# Permitted burst length in periodic sprint-and-rest operation

A thermal node has a single temperature $T$ and a constant heat capacity $C$. A constant thermal resistance $R$ joins it to a reservoir at the fixed temperature $T_a$. With the rise $\theta=T-T_a$ and the dissipated power $p(t)$, conservation of energy reads

$$C\,\frac{d\theta}{dt}=p(t)-\frac{\theta}{R},\qquad \tau=RC. \tag{1}$$

In sprint-and-rest operation $p=P$ for a time $t_1$ at the start of every period $t_2$, and $p=0$ for the remainder. The period runs from one burst start to the next, so the rest lasts $t_2-t_1$ and the duty ratio is $D=t_1/t_2$, with $0<t_1<t_2$. In Problems 1 to 6 the power does not depend on temperature.

The rise must not exceed a limit $\theta_{\max}>0$. Three abbreviations are used throughout:

$$a=e^{-t_1/\tau},\qquad b=e^{-t_2/\tau},\qquad r=\frac{\theta_{\max}}{PR}.$$

They obey $0<b<a<1$. The number $r$ is the ratio of the continuously sustainable power $\theta_{\max}/R$ to the burst power $P$.

## 1. What a cold node allows

**Problem.** Find the rise during an interval of constant power. How long may a single burst last if it starts from $\theta=0$?

**Solution.** For constant $p$, equation (1) says that the difference $\theta-pR$ decays at the rate $1/\tau$. Starting from $\theta_i$ at $t=0$,

$$\theta(t)=pR+(\theta_i-pR)\,e^{-t/\tau}. \tag{2}$$

The rise therefore moves monotonically toward $pR$, and a higher starting value gives a higher value at every later time.

A burst from $\theta_i=0$ ends at $PR(1-a)$. For $r\ge 1$ the level $PR$ is itself within the limit, and the burst may go on indefinitely. From here on take $r<1$. The limit is then reached when $1-a=r$, after the cold-start time

$$t_c=-\tau\ln(1-r). \tag{3}$$

> A burst of length $t_c$ uses the whole allowance. By (2) the rise is still positive after any finite rest, so a second burst of the same length exceeds the limit.

## 2. Why the denominator contains the whole period

**Problem.** Relate the rise at the end of one burst to the rise at the end of the next. Show that the node settles into a periodic state, and find its peak and trough.

**Solution.** Let $x_n$ be the rise at the start of burst $n$ and $y_n$ the rise at its end. Apply (2) to the burst and then to the rest, whose decay factor is $e^{-(t_2-t_1)/\tau}=b/a$:

$$y_n=PR(1-a)+a\,x_n,\qquad x_{n+1}=\frac{b}{a}\,y_n. \tag{4}$$

Eliminating $x_{n+1}$ gives

$$y_{n+1}=PR(1-a)+b\,y_n.$$

This recurrence has one fixed point,

$$\theta_{\rm pk}=PR\,\frac{1-e^{-t_1/\tau}}{1-e^{-t_2/\tau}}. \tag{5}$$

Subtracting the fixed point from both sides leaves $y_{n+1}-\theta_{\rm pk}=b\,(y_n-\theta_{\rm pk})$. Since $b<1$, any initial deviation dies away, by the factor $b$ per period. The settled rise at the start of a burst follows from (4):

$$\theta_{\rm lo}=\frac{b}{a}\,\theta_{\rm pk}=PR\,\frac{e^{t_1/\tau}-1}{e^{t_2/\tau}-1}. \tag{6}$$

Because $0<\theta_{\rm lo}<\theta_{\rm pk}<PR$, the node warms throughout each burst and cools throughout each rest. Thus (5) is the maximum over the cycle and (6) is the minimum.

For a cold start, $x_1=0$, repeated use of the recurrence gives

$$y_n=PR(1-a)\left(1+b+\dots+b^{\,n-1}\right)=\theta_{\rm pk}\left(1-b^{\,n}\right). \tag{7}$$

The peaks approach $\theta_{\rm pk}$ from below, so a limit met in the settled state is also met during start-up from cold.

> Each term of (7) is what remains of one burst. The burst that ended $k$ periods ago contributes $PR(1-a)\,b^k$, since its contribution decays during the later bursts as well as during the rests. The denominator of (5) is the result of summing these terms, and so it contains the period $t_2$ and not the rest time $t_2-t_1$.

## 3. What the average power determines

**Problem.** Find the time average of the settled rise, and compare it with the peak for short and for long periods.

**Solution.** Integrate (1) over one settled period. The left side gives zero, because $\theta$ returns to its starting value. The right side gives $Pt_1-\bar\theta\,t_2/R$, where $\bar\theta$ is the average rise. Hence

$$\bar\theta=D\,PR. \tag{8}$$

The heat capacity has dropped out. The settled rise is continuous and not constant, so its maximum lies above its average: $\theta_{\rm pk}>D\,PR$.

As $t_2/\tau\to0$ at fixed $D$, the numerator and denominator of the fraction in (5) behave as $t_1/\tau$ and $t_2/\tau$, and $\theta_{\rm pk}\to D\,PR$. As $t_2/\tau\to\infty$ at fixed $t_1$, the denominator tends to 1, and $\theta_{\rm pk}\to PR(1-a)$, the value for a single cold burst.

> Setting the average power $DP$ equal to the sustainable power means choosing $D=r$. By (8) this places the average rise at the limit, and the peak above it.

## 4. The largest burst

**Problem.** For a given period, find the largest $t_1$ with $\theta_{\rm pk}\le\theta_{\max}$. For a given burst length, find the shortest permitted period.

**Solution.** At fixed $t_2$, the peak (5) increases strictly with $t_1$, from 0 at $t_1=0$ to $PR$ at $t_1=t_2$. For $0<r<1$ it therefore crosses $\theta_{\max}$ once. The condition $\theta_{\rm pk}\le\theta_{\max}$ is equivalent to

$$1-a\le r\,(1-b). \tag{9}$$

Solving the equality for $a$ and taking the logarithm gives the permitted burst length:

$$\boxed{\;t_1^{\max}=-\tau\,\ln\!\left[1-\frac{\theta_{\max}}{PR}\left(1-e^{-t_2/\tau}\right)\right]\;} \tag{10}$$

The bracket lies between $b$ and 1, so $0<t_1^{\max}<t_2$ and the burst fits into its period. The bracket also exceeds $1-r$, so $t_1^{\max}<t_c$.

For a given $t_1$, condition (9) reads $b\le 1-(1-a)/r$. A finite period can satisfy this when the right side is positive, that is, when $t_1<t_c$. The shortest period is then

$$t_2^{\min}=-\tau\,\ln\!\left[1-\frac{1-e^{-t_1/\tau}}{r}\right]. \tag{11}$$

> Equation (10) is the cold-start time (3) with $r$ replaced by $r(1-b)$. At each peak the earlier bursts account for the fraction $b$ of the allowance, and the present burst may supply the remaining fraction $1-b$.

## 5. Longer bursts cost duty ratio

**Problem.** How do $t_1^{\max}$ and the permitted duty ratio $D^{\max}=t_1^{\max}/t_2$ change with the period?

**Solution.** Put $u=t_2/\tau$ and write (10) as $t_1^{\max}=\tau f(u)$, with $f(u)=-\ln(1-r+re^{-u})$. Then $f(0)=0$ and

$$f'(u)=\frac{re^{-u}}{1-r+re^{-u}}>0,\qquad f''(u)=-\frac{r(1-r)\,e^{-u}}{(1-r+re^{-u})^2}<0.$$

The permitted burst grows with the period and tends to $t_c$ as $u\to\infty$.

The duty ratio is $f/u$, whose derivative is $(uf'-f)/u^2$. The numerator vanishes at $u=0$ and has the derivative $uf''<0$, so it is negative for $u>0$. Thus $D^{\max}$ falls strictly as the period grows. With $f'(0)=r$ and $f''(0)=-r(1-r)$, its expansion for short periods is

$$D^{\max}=r-\frac{r(1-r)}{2}\,\frac{t_2}{\tau}+O\!\left(\frac{t_2^2}{\tau^2}\right).$$

Together with Problem 4 this gives

$$t_1^{\max}<\min\left(r\,t_2,\;t_c\right). \tag{12}$$

> The permitted average power $PD^{\max}$ is below $\theta_{\max}/R$ and approaches it as $t_2\to0$. The heat capacity lets the node exceed the sustainable power during a burst, while the resistance bounds the average.

## 6. Bursts that do not arrive on time

**Problem.** Fix $t_2$, and let $\theta_{\rm lo}$ be the trough (6) for $t_1=t_1^{\max}$. Bursts of power $P$ now come irregularly. Each lasts at most $t_1^{\max}$, and successive starts are at least $t_2$ apart. Show that the limit is respected if the initial rise lies between 0 and $\theta_{\rm lo}$.

**Solution.** Suppose that a burst of length $\ell\le t_1^{\max}$ starts from a rise of at most $\theta_{\rm lo}$. By (2), the rise during that burst is at most

$$PR-(PR-\theta_{\rm lo})\,e^{-\ell/\tau}\le PR-(PR-\theta_{\rm lo})\,e^{-t_1^{\max}/\tau}=\theta_{\max}.$$

The rest that follows lasts at least $t_2-t_1^{\max}$. The next burst therefore starts from a rise of at most

$$\theta_{\max}\,e^{-(t_2-t_1^{\max})/\tau}=\theta_{\rm lo}.$$

This restores the supposition, and the claim follows by induction.

> The condition on the initial rise is needed. For a first burst of full length, (4) gives $y_1-\theta_{\max}=a\,(x_1-\theta_{\rm lo})$, which is positive if the node starts above the trough.

## 7. Leakage that grows with temperature

**Problem.** Add a leakage power $p_0+g\theta$, with constants $p_0\ge0$ and $g\ge0$, that flows during bursts and rests alike. Find the permitted burst length.

**Solution.** The energy balance becomes

$$C\,\frac{d\theta}{dt}=p(t)+p_0-\frac{1-gR}{R}\,\theta.$$

The product $gR$ is the loop gain of the electrothermal feedback. If $gR\ge1$ and the node starts at $\theta\ge0$, the right side is at least $p(t)$. Each period then adds at least $Pt_1/C$ to the rise, and any limit is eventually passed.

For $gR<1$ define

$$R'=\frac{R}{1-gR},\qquad \tau'=R'C,\qquad \theta_b=p_0R'.$$

Here $\theta_b$ is the steady rise of the idle node. The excess $\theta-\theta_b$ obeys (1) with $R'$ in place of $R$, so the settled peak is

$$\theta_{\rm pk}'=\theta_b+PR'\,\frac{1-e^{-t_1/\tau'}}{1-e^{-t_2/\tau'}}. \tag{13}$$

The allowance for the excess is $\theta_{\max}-\theta_b$. Provided that it is positive, (10) carries over as

$$t_{1,\rm leak}^{\max}=-\tau'\ln\!\left[1-r'\left(1-e^{-t_2/\tau'}\right)\right],\qquad r'=\frac{\theta_{\max}-\theta_b}{PR'}=r-\frac{p_0+g\,\theta_{\max}}{P}. \tag{14}$$

> Leakage enters in two places. It lengthens the time constant by the factor $1/(1-gR)$, and it lowers $r$ by the ratio of the leakage power at the limit to the burst power.

## 8. A server core handling bursty requests

**Problem.** Model a server core as one node with an assumed resistance of 4 K/W and an assumed heat capacity of 0.005 J/K. The reservoir is a heat spreader held at 325 K, and the core may reach 365 K. The core draws an assumed 25 W while serving requests and nothing while idle. Each request takes an assumed 1 ms and must be finished within one burst. Requests wait in a queue, and a burst may start at most once every 30 ms.

(a) Find the permitted burst length and the largest request rate.

(b) Find the settled peaks that result from using either bound in (12) as the burst length.

(c) Repeat (a) for periods of 5, 10 and 100 ms.

(d) Find the shortest period for batches of 9 requests.

(e) Repeat (a) with an assumed leakage of $p_0=$ 2 W and $g=$ 0.025 W/K.

**Solution.** All values below belong to this model core. Its time constant is $\tau=$ 20 ms and its allowance is $\theta_{\max}=$ 40 K. Uninterrupted operation would lead to $PR=$ 100 K, so $r=$ 0.400.

(a) The decay factor per period is $b=$ 0.223. Equation (10) gives

$t_1^{\max}=$ **7.44 ms**,

a duty ratio of 0.248. At this burst length the settled rise swings between 12.9 K and 40 K, with an average of 24.8 K. A burst holds 7 whole requests, so a full queue is served at 233 requests per second. By Problem 6, a core that starts cold also stays within its limit when the queue runs empty and bursts are shortened or delayed.

(b) The cold-start time is $t_c=$ 10.2 ms. Repeated every period, it gives a second peak of $\theta_{\max}(1+b)=$ 48.9 K by (7), and a settled peak of 51.5 K by (5). The average-power bound is $rt_2=$ 12 ms and gives a settled peak of 58.1 K. Both choices exceed the allowance.

The permitted burst follows the average-power bound $rt_2$ at short periods and levels off toward the cold-start time $t_c$ at long ones, as the plot of (10) and (12) against the period shows for $\tau=$ 20 ms and $r=$ 0.400. It stays below both bounds and falls furthest short of the smaller one where they meet, at $t_2=t_c/r=$ 25.5 ms. The period of 30 ms lies near this corner, where neither bound is a good estimate.

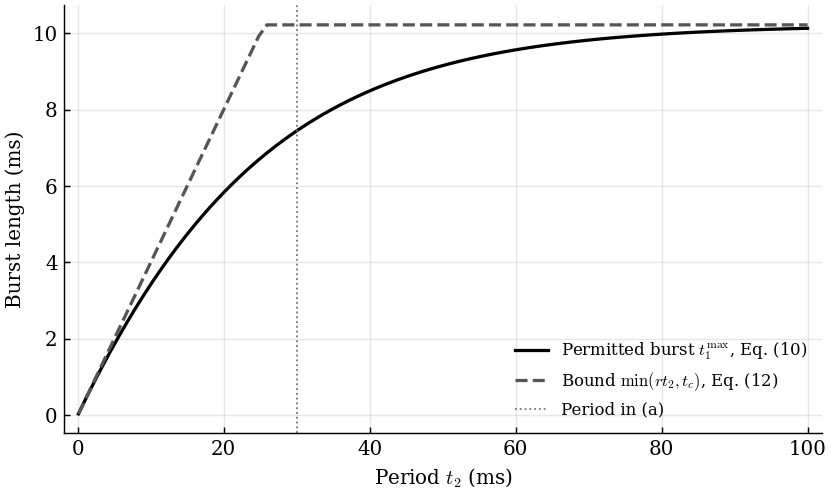

(c) Equation (10), with the number of requests rounded down, gives:

| Period (ms) | Permitted burst (ms) | Permitted duty ratio | Requests per burst | Requests per second |
|---|---|---|---|---|
| 5 | 1.85 | 0.371 | 1 | 200 |
| 10 | 3.42 | 0.342 | 3 | 300 |
| 30 | 7.44 | 0.248 | 7 | 233 |
| 100 | 10.1 | 0.101 | 10 | 100 |

The burst lengthens and the duty ratio falls down the table, as Problem 5 requires. Of these four periods, 10 ms gives the highest request rate. The shortest period loses its advantage in duty ratio because the part of the burst too short for another request goes unused. By (12), no period gives a rate above 400 requests per second.

(d) The batch needs a burst of 9 ms, which is shorter than $t_c$. Equation (11) gives a period of at least 47.3 ms, of which 38.3 ms is rest. A batch of more than 10 requests would outlast $t_c$ and is not permitted at any period.

(e) The loop gain is $gR=$ 0.100, below 1. Hence $R'=$ 4.44 K/W, $\tau'=$ 22.2 ms, $\theta_b=$ 8.89 K and $r'=$ 0.280. Keeping the burst length from (a) would give a settled peak of 51.6 K by (13), above the allowance. Equation (14) shortens the permitted burst to **5.17 ms** in every 30 ms, which holds 5 whole requests and serves 167 requests per second.